# Appendix. Gradient and Hessian of the band energy on the Grassmann manifold

## Conventions

Let $H$ be a real symmetric $n\times n$ matrix, the one-electron Hamiltonian in an orthonormal basis, taken to be independent of which orbitals are occupied. Its eigenvalues are $e_1\le\dots\le e_n$, with orthonormal eigenvectors $v_1,\dots,v_n$. The occupied orbitals are the columns of a real $n\times N$ matrix $C$, with $1\le N<n$. The band energy is

$$E(C)=\operatorname{Tr}(C^THC),\qquad C^TC=1. \tag{1}$$

Each orbital is counted once. For doubly occupied orbitals the energy, its gradient and its Hessian are all multiplied by 2. The symbol $1$ denotes a unit matrix of the appropriate size. Matrices carry the inner product and norm

$$\langle X,Y\rangle=\operatorname{Tr}(X^TY),\qquad \|X\|^2=\langle X,X\rangle .$$

The gap and the spectral width are

$$\Delta=e_{N+1}-e_N,\qquad W=e_n-e_1 .$$

## Problem 1. The space of occupied subspaces

*Show that $E$ is a function of the subspace spanned by the columns of $C$. Find the directions in which this subspace can move, and count them.*

**Solution.** Two orthonormal bases of one subspace are related by $C'=CQ$, with $Q$ an orthogonal $N\times N$ matrix. The projector $P=CC^T$ is the same for both, and the cyclic property of the trace gives

$$E=\operatorname{Tr}(HP).$$

The energy is therefore a function on the set of $N$-dimensional subspaces of $\mathbb R^n$, the Grassmann manifold.

Complete $C$ to an orthogonal matrix $U=(C\;\;D)$. The $n-N$ columns of $D$ are the empty orbitals, and $DD^T=1-P$. Along a curve $C(t)$ the constraint gives $C^T\dot C+\dot C^TC=0$, so that the velocity has the form

$$\dot C=CA+DK,$$

where $A$ is antisymmetric and $K$ is an arbitrary $(n-N)\times N$ matrix. The projector changes at the rate

$$\dot P=\dot CC^T+C\dot C^T=DKC^T+CK^TD^T .$$

The matrix $A$, which rotates the occupied orbitals among themselves, has dropped out, while $K=D^T\dot PC$ is fixed by $\dot P$. The tangent vectors of the Grassmann manifold are thus represented by

$$X=DK,\qquad\text{equivalently}\qquad C^TX=0. \tag{2}$$

They form a space of dimension $N(n-N)$, with one direction for each pair of an occupied and an empty orbital.

We take $\langle X,Y\rangle$ as the metric on this space. It is unchanged by the change of basis $C\to CQ$, $X\to XQ$, $Y\to YQ$. In this normalisation $\|X\|=\|K\|$ and $\|\dot P\|^2=2\|X\|^2$. All gradients and Hessian eigenvalues below refer to this metric.

## Problem 2. Geodesics

*For a tangent vector $X=DK$ define*

$$C(t)=Ue^{t\Omega}J,\qquad \Omega=\begin{pmatrix}0&-K^T\\K&0\end{pmatrix},\qquad J=\begin{pmatrix}1\\0\end{pmatrix}, \tag{3}$$

*where $J$ is $n\times N$. Show that this curve obeys the constraint and describes a geodesic, and expand it to second order.*

**Solution.** Since $\Omega$ is antisymmetric, $e^{t\Omega}$ is orthogonal, and $C(t)^TC(t)=J^TJ=1$. At $t=0$ the curve passes through $UJ=C$ with velocity $U\Omega J=DK=X$. For every $t$,

$$C(t)^T\dot C(t)=J^T\Omega J=0,$$

so the velocity contains no rotation within the occupied space. Block multiplication gives $\Omega^2J=-JK^TK$, and hence

$$\ddot C(t)=-C(t)\,K^TK .$$

This acceleration is orthogonal to every direction allowed by the constraint. It is orthogonal to the vectors of type (2) at $C(t)$ because its columns lie in the occupied space. It is orthogonal to $C(t)A$ because the trace of the product of the symmetric matrix $K^TK$ with an antisymmetric matrix vanishes. The curve is therefore a geodesic of the surface $C^TC=1$.

With the metric of Problem 1, the map from this surface to the Grassmann manifold is a Riemannian submersion, whose fibres are the sets of bases $CQ$. Under such a map a geodesic orthogonal to the fibres projects to a geodesic. Using $K^TK=X^TX$, its expansion is

$$C(t)=C+tX-\tfrac12t^2\,CX^TX+O(t^3). \tag{4}$$

The gradient $G$ and the Hessian $\mathcal H$ are defined along these geodesics by

$$E(C(t))=E(C)+t\,\langle G,X\rangle+\tfrac12t^2\,\langle X,\mathcal HX\rangle+O(t^3), \tag{5}$$

where $G$ is a tangent vector and $\mathcal H$ is a symmetric linear map of the tangent space into itself.

## Problem 3. The gradient and the stationary points

*Find $G$ and characterise the points at which it vanishes.*

**Solution.** Write $\Lambda=C^THC$ for the Hamiltonian within the occupied space. Inserting (4) into (1) and using the symmetry of $H$ gives

$$E(C(t))=E(C)+2t\operatorname{Tr}(X^THC)+t^2\left[\operatorname{Tr}(X^THX)-\operatorname{Tr}(X^TX\Lambda)\right]+O(t^3). \tag{6}$$

The linear term is $t\langle 2HC,X\rangle$. Because $X=(1-P)X$, the matrix $2HC$ may be replaced in it by its projection $2(1-P)HC$, which satisfies (2). The gradient is therefore

$$G=2(1-CC^T)HC=2(HC-C\Lambda). \tag{7}$$

It vanishes if and only if $HC=C\Lambda$, that is, if and only if $H$ maps the occupied space into itself.

The same condition can be stated without a basis. The commutator $[H,P]=(1-P)HP-PH(1-P)$ consists of two mutually orthogonal terms, each of norm $\|G\|/2$. Thus

$$\|G\|^2=2\,\|[H,P]\|^2,$$

and the stationary points are the projectors that commute with $H$.

At such a point $D^THC=0$. Rotations within the occupied space and within the empty space then diagonalise $\Lambda$ and $D^THD$ separately, after which all columns of $C$ and $D$ are eigenvectors of $H$. With a suitable choice of eigenvectors within degenerate levels, every stationary point is thus a selection of $N$ occupied eigenvectors $v_i$, the remaining ones $v_a$ being empty. Its energy is $\sum_ie_i$. From here on $i$ labels the occupied and $a$ the empty eigenvectors of the stationary point under discussion.

## Problem 4. The Hessian and its spectrum

*Find $\mathcal H$ at an arbitrary point, and diagonalise it at a stationary point.*

**Solution.** Comparison of the quadratic terms of (5) and (6) gives

$$\langle X,\mathcal HX\rangle=2\operatorname{Tr}(X^THX)-2\operatorname{Tr}(X^TX\Lambda).$$

The map that produces this quadratic form is

$$\mathcal HX=2\left[(1-P)HX-X\Lambda\right]. \tag{8}$$

Its values are tangent vectors, since $C^T(1-P)=0$ and $C^TX=0$. It is symmetric, since for tangent $X$ and $Y$ the expression $\langle Y,\mathcal HX\rangle=2\operatorname{Tr}(Y^THX)-2\operatorname{Tr}(Y^TX\Lambda)$ is unchanged when the two are exchanged. A symmetric map is fixed by its quadratic form, so (8) is the Hessian.

The term $-2X\Lambda$ comes from the second-order term of (4), which keeps the orbitals orthonormal. If a constant is added to $H$, the changes of the two terms in (8) cancel, as do those of the two terms in (7). Gradient and Hessian are therefore independent of the zero of energy.

In the coordinates $X=DK$, equation (8) reads

$$K\;\mapsto\;2\left(D^THD\,K-K\Lambda\right).$$

At a stationary point, in the basis of Problem 3, $D^THD$ is diagonal with entries $e_a$ and $\Lambda$ is diagonal with entries $e_i$. Each element $K_{ai}$ is then multiplied by its own factor, and the $N(n-N)$ eigenvalues of the Hessian are

$$\lambda_{ai}=2(e_a-e_i). \tag{9}$$

The eigenvector belonging to $\lambda_{ai}$ is the matrix $X$ that has $v_a$ in the column occupied by $v_i$ and zeros elsewhere.

## Problem 5. Points that violate the aufbau rule

*Call a stationary point an aufbau point if $e_i\le e_a$ for every occupied $i$ and empty $a$. Show that no other stationary point is a local minimum.*

**Solution.** Follow the geodesic (3) with $K_{ai}=1$ for one pair and all other elements zero. Then $e^{t\Omega}$ is a plane rotation, which replaces $v_i$ by $v_i\cos t+v_a\sin t$ and leaves the other occupied orbitals in place. Since $v_a^THv_i=0$, the energy for all $t$ is

$$E(t)=E(0)+(e_a-e_i)\sin^2t. \tag{10}$$

Its second derivative at $t=0$ reproduces (9).

At a stationary point that is not an aufbau point, some pair has $e_a<e_i$. By (10) the energy then falls for arbitrarily small rotations of that pair, so the point is not a local minimum. If another pair has $e_a>e_i$, the energy rises in that direction and the point is a saddle. A pair with $e_a=e_i$ gives a zero eigenvalue, and the energy is constant along the whole of the corresponding geodesic.

## Problem 6. The global minimum

*Prove Ky Fan's principle, that the minimum of $E$ is $E_0=e_1+\dots+e_N$. Bound $E-E_0$ from both sides by the distance between $P$ and the projector $P_0=\sum_{k\le N}v_kv_k^T$.*

**Solution.** For an arbitrary occupied space define the weights $w_k=v_k^TPv_k$. The relations $w_k=\|C^Tv_k\|^2$ and $1-w_k=\|D^Tv_k\|^2$ show that $0\le w_k\le1$. The weights add up to $\operatorname{Tr}P=N$, so the weight missing from the lowest $N$ eigenvectors equals the weight found in the others:

$$\sigma=\sum_{k\le N}(1-w_k)=\sum_{k>N}w_k\ge0 .$$

From $E=\sum_ke_kw_k$ it follows that

$$E-E_0=\sum_{k>N}e_kw_k-\sum_{k\le N}e_k(1-w_k).$$

The first sum lies between $e_{N+1}\sigma$ and $e_n\sigma$, and the second between $e_1\sigma$ and $e_N\sigma$. Hence $\sigma\Delta\le E-E_0\le\sigma W$. Moreover $\|P-P_0\|^2=2N-2\operatorname{Tr}(PP_0)=2\sigma$, which gives

$$\tfrac12\Delta\,\|P-P_0\|^2\;\le\;E-E_0\;\le\;\tfrac12W\,\|P-P_0\|^2. \tag{11}$$

The left side is non-negative, and $E=E_0$ at $P=P_0$. Therefore

$$\min_{C^TC=1}\operatorname{Tr}(C^THC)=e_1+\dots+e_N. \tag{12}$$

If $\Delta>0$, the lower bound in (11) shows that $P_0$ is the unique minimiser. If $\Delta=0$, the rotation (10) of $v_N$ into $v_{N+1}$ gives a continuous family of minimisers.

Every aufbau point occupies the $N$ lowest eigenvalues and has energy $E_0$. Together with Problem 5 this shows that every local minimum is a global minimum. The same argument applied to $-H$ shows that every local maximum is a global maximum, with the $N$ highest eigenvalues occupied. All remaining stationary points are saddles.

## Problem 7. Condition number and steepest descent

*Assume $\Delta>0$. Find the condition number of the Hessian at the minimum. Then find the fixed step length $\tau$ that gives the fastest worst-case contraction near the minimum for the iteration*

$$C'=(C-\tau G)\left(1+\tau^2G^TG\right)^{-1/2}. \tag{13}$$

**Solution.** At the minimum $i\le N<a$. The smallest eigenvalue (9) belongs to the pair $i=N$, $a=N+1$ and equals $2\Delta$. The largest belongs to $i=1$, $a=n$ and equals $2W$. Their ratio is the condition number,

$$\kappa=\frac{W}{\Delta}=\frac{e_n-e_1}{e_{N+1}-e_N}. \tag{14}$$

A constant factor in the energy or in the metric cancels from this ratio, so it also holds for doubly occupied orbitals.

Since $C^TG=0$, we have $(C-\tau G)^T(C-\tau G)=1+\tau^2G^TG$, and the step (13) preserves the constraint. Let $C_0$ and $D_0$ hold the occupied and empty eigenvectors at the minimum. By (4), a nearby subspace has a basis $C=C_0+D_0K+O(\|K\|^2)$. The matrix $\Lambda$ changes at second order, because $D_0^THC_0=0$. Equation (7) then gives

$$G=2D_0\left(D_0^THD_0\,K-K\,C_0^THC_0\right)+O(\|K\|^2).$$

The normalising factor in (13) also differs from $1$ at second order. To first order in $K$ the iteration is therefore

$$K'_{ai}=\left[1-2\tau(e_a-e_i)\right]K_{ai}. \tag{15}$$

All these factors have modulus below 1 if and only if $0<\tau<1/W$. The largest modulus is the greater of $|1-2\tau\Delta|$ and $|1-2\tau W|$. It is least when $1-2\tau\Delta=2\tau W-1$, which gives the step $\tau_*$ and the contraction factor $\rho$:

$$\tau_*=\frac1{W+\Delta},\qquad \rho=\frac{W-\Delta}{W+\Delta}=\frac{\kappa-1}{\kappa+1}. \tag{16}$$

## Problem 8. Hückel benzene at its minimum

*Take six orthonormal site orbitals $|r\rangle$, $r=1,\dots,6$, on a ring. Let the site energy be the zero of energy, and let $H$ have the element $-b$ between neighbours and zero elsewhere. Use the assumed model value $b$ = 2.5 eV; all energies in eV below are results of this model. For $N=3$ find the minimum, the Hessian spectrum and the condition number.*

**Solution.** The eigenvalue equation is $-b(z_{r-1}+z_{r+1})=ez_r$, with $r$ taken modulo 6. It is solved by $z_r=\cos(\pi jr/3)$ for $j=0,1,2,3$ and by $z_r=\sin(\pi jr/3)$ for $j=1,2$, with $e=-2b\cos(\pi j/3)$. The spectrum is

$$-2b,\quad -b,\;-b,\quad b,\;b,\quad 2b .$$

The lowest eigenvector $v_1$ is uniform, and the highest, $v_6$, alternates in sign. By (12) the minimum is $E_0=-4b$, or −10 eV. The gap is $\Delta=2b$ and the width is $W=4b$. Since the gap is positive, the minimiser is unique. Summing over the three normalised occupied eigenvectors gives

$$(P_0)_{rr'}=\tfrac16+\tfrac13\cos\frac{\pi(r-r')}{3}.$$

Its elements between neighbours equal $1/3$. The twelve non-zero elements of $H$ then give $\operatorname{Tr}(HP_0)=-4b$, in agreement with (12).

The Grassmann manifold has dimension $3\times3=9$, and (9) gives the nine eigenvalues of the Hessian:

| Occupied level | Empty level | Number of pairs | Eigenvalue | Value (eV) |
|---|---|---|---|---|
| $-b$ | $b$ | 4 | $4b$ | 10 |
| $-2b$ | $b$ | 2 | $6b$ | 15 |
| $-b$ | $2b$ | 2 | $6b$ | 15 |
| $-2b$ | $2b$ | 1 | $8b$ | 20 |

The condition number is $\kappa=8b/4b=2$, equal to $W/\Delta$. Equation (16) gives $\rho=1/3$ at the step $\tau_*=1/(6b)$, which is 0.0667 eV$^{-1}$.

The error factors of the smallest and the largest Hessian eigenvalue cross at $\tau_*$, where the worst of all the factors takes its least value, $\rho=1/3$. The figure shows these factors, the moduli $|1-\tau\lambda|$ from (15), for the three distinct eigenvalues $\lambda$ of the ring against the reduced step length $b\tau$. A shorter step slows the decay of the components with $\lambda=4b$, and a longer one slows that of the component with $\lambda=8b$, which grows once $\tau$ exceeds $1/W=1/(4b)$.

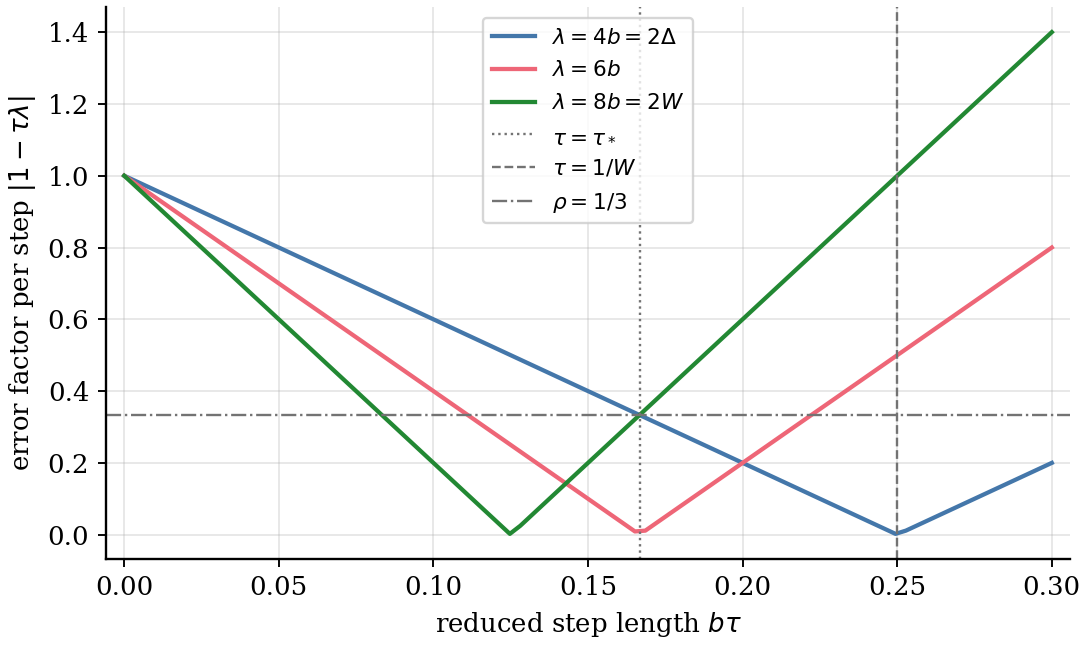

## Problem 9. All stationary points of the ring

*Classify the stationary points for $N=3$ by their energies and by the signs of their Hessian eigenvalues.*

**Solution.** Number the four distinct levels by $l=1,\dots,4$ in ascending order. Their degeneracies are $g_l=1,2,2,1$. By Problem 3, a stationary point occupies a subspace of dimension $q_l$ in level $l$, with $0\le q_l\le g_l$ and $\sum_lq_l=3$. There are ten such patterns.

By (9), each pair with the empty orbital below the occupied one gives a negative eigenvalue, and each pair within one level gives a zero. The numbers of negative, zero and positive eigenvalues are therefore

$$\nu_-=\sum_{l<l'}(g_l-q_l)\,q_{l'},\qquad \nu_0=\sum_l(g_l-q_l)\,q_l,\qquad \nu_+=9-\nu_--\nu_0 .$$

| $(q_1,q_2,q_3,q_4)$ | $E/b$ | $\nu_-$ | $\nu_0$ | $\nu_+$ | Type |
|---|---|---|---|---|---|
| (1,2,0,0) | −4 | 0 | 0 | 9 | minimum |
| (1,1,1,0) | −2 | 1 | 2 | 6 | saddle |
| (1,1,0,1) | −1 | 3 | 1 | 5 | saddle |
| (0,2,1,0) | −1 | 3 | 1 | 5 | saddle |
| (1,0,2,0) | 0 | 4 | 0 | 5 | saddle |
| (0,2,0,1) | 0 | 5 | 0 | 4 | saddle |
| (1,0,1,1) | 1 | 5 | 1 | 3 | saddle |
| (0,1,2,0) | 1 | 5 | 1 | 3 | saddle |
| (0,1,1,1) | 2 | 6 | 2 | 1 | saddle |
| (0,0,2,1) | 4 | 9 | 0 | 0 | maximum |

Each of the nine patterns that violate the aufbau rule has at least one negative eigenvalue. The zero eigenvalues belong to half-filled degenerate levels, within which the occupied orbital can be rotated without leaving the stationary set.

The lowest saddles have one orbital occupied at $b$ and one empty at $-b$. Their single negative eigenvalue is $-4b$. Along its eigenvector (10) gives $E(t)=-2b-2b\sin^2t$, which reaches the minimum $-4b$ at $t=\pi/2$.

## Problem 10. Descent from a Kekulé structure

*Start from the three bond orbitals $c_p=(|2p-1\rangle+|2p\rangle)/\sqrt2$, $p=1,2,3$. Find the energy and the gradient, compare with the bound (11), and carry out the iteration (13) with the step $\tau_*$.*

**Solution.** Any two of the three bonds are joined by one further bond of the ring. Hence $\Lambda$ has diagonal elements $-b$ and off-diagonal elements $-b/2$, and the energy is $-3b$. The eigenvalues of $\Lambda$ are $-2b$, $-b/2$ and $-b/2$. The first belongs to $(c_1+c_2+c_3)/\sqrt3=v_1$. Call the other two orthonormal combinations $u_1$ and $u_2$.

These two are orthogonal to $v_1$. They are also orthogonal to $v_6$, because each $c_p$ is. They therefore lie in the four-dimensional space of the levels $-b$ and $b$, where the projectors onto these levels are $\tfrac12(1-H/b)$ and $\tfrac12(1+H/b)$. Since $u_p^THu_{p'}=-\tfrac12b\,\delta_{pp'}$, the two projectors have the matrix elements $\tfrac34\delta_{pp'}$ and $\tfrac14\delta_{pp'}$. It follows that

$$u_p=x_p\cos\theta+y_p\sin\theta,\qquad p=1,2, \tag{17}$$

with $\theta=\pi/6$, where the $x_p$ are orthonormal eigenvectors at $-b$ and the $y_p$ are orthonormal eigenvectors at $b$.

Now let $\theta$ be arbitrary. In the basis $v_1,u_1,u_2$ the matrix $\Lambda$ is diagonal, with entries $-2b$, $-b\cos2\theta$ and $-b\cos2\theta$. The weight outside the lowest three eigenvectors is $\sigma=2\sin^2\theta$. Thus

$$E-E_0=4b\sin^2\theta,\qquad \|P-P_0\|^2=4\sin^2\theta. \tag{18}$$

With $\Delta=2b$, the lower bound in (11) is an equality for this whole family.

By (7), the column of $G$ belonging to $v_1$ vanishes. The other two columns are

$$2\left(Hu_p+b\cos2\theta\;u_p\right)=2b\sin2\theta\;u_p^\perp,\qquad u_p^\perp=-x_p\sin\theta+y_p\cos\theta .$$

Hence $\|G\|^2=8b^2\sin^2 2\theta$. At the Kekulé structure $\|G\|=\sqrt6\,b$, or 6.12 eV, so this structure is not stationary.

A change of basis $C\to CQ$ turns $G$ into $GQ$ and $C'$ into $C'Q$, so the step (13) may be taken in the basis $v_1,u_1,u_2$. It replaces $u_p$ by the normalised multiple of $u_p-2\tau b\sin2\theta\,u_p^\perp$. This again has the form (17), with the angle reduced by $\arctan(2\tau b\sin2\theta)$. For $\tau=\tau_*=1/(6b)$ the iteration on the nine-dimensional manifold becomes

$$\theta_{m+1}=\theta_m-\arctan\left(\tfrac13\sin2\theta_m\right),\qquad \theta_0=\pi/6. \tag{19}$$

Equations (18) and (19) give the following values.

| Step $m$ | $\theta_m$ (rad) | $E-E_0$ (eV) | $\theta_m/\theta_{m-1}$ |
|---|---|---|---|
| 0 | 0.524 | 2.50 | – |
| 1 | 0.243 | 0.577 | 0.463 |
| 2 | 0.0884 | 0.0779 | 0.364 |
| 3 | 0.0298 | 0.00889 | 0.338 |
| 4 | 0.00996 | 9.91 × 10⁻⁴ | 0.334 |

For $0<\theta_m\le\pi/6$ the arctangent in (19) lies strictly between $0$ and $2\theta_m/3$, so that $\theta_m/3<\theta_{m+1}<\theta_m$. The angles decrease to a fixed point of (19), and the single fixed point in $[0,\pi/6]$ is $\theta=0$. The iteration therefore converges to $P_0$. With two electrons in each orbital, the energy falls from $-6b$ to $-8b$, a gain of 5 eV.

As $\theta_m\to0$, the ratio $\theta_{m+1}/\theta_m$ tends to $1/3$. This is the factor $1-4b\tau_*$ that (15) assigns to the Hessian eigenvalue $4b$, whose eigenvectors rotate the level $-b$ into the level $b$. It equals $(\kappa-1)/(\kappa+1)$ for the condition number $\kappa=2$ of the ring, and by (18) the ratio of successive energy errors tends to $1/9$.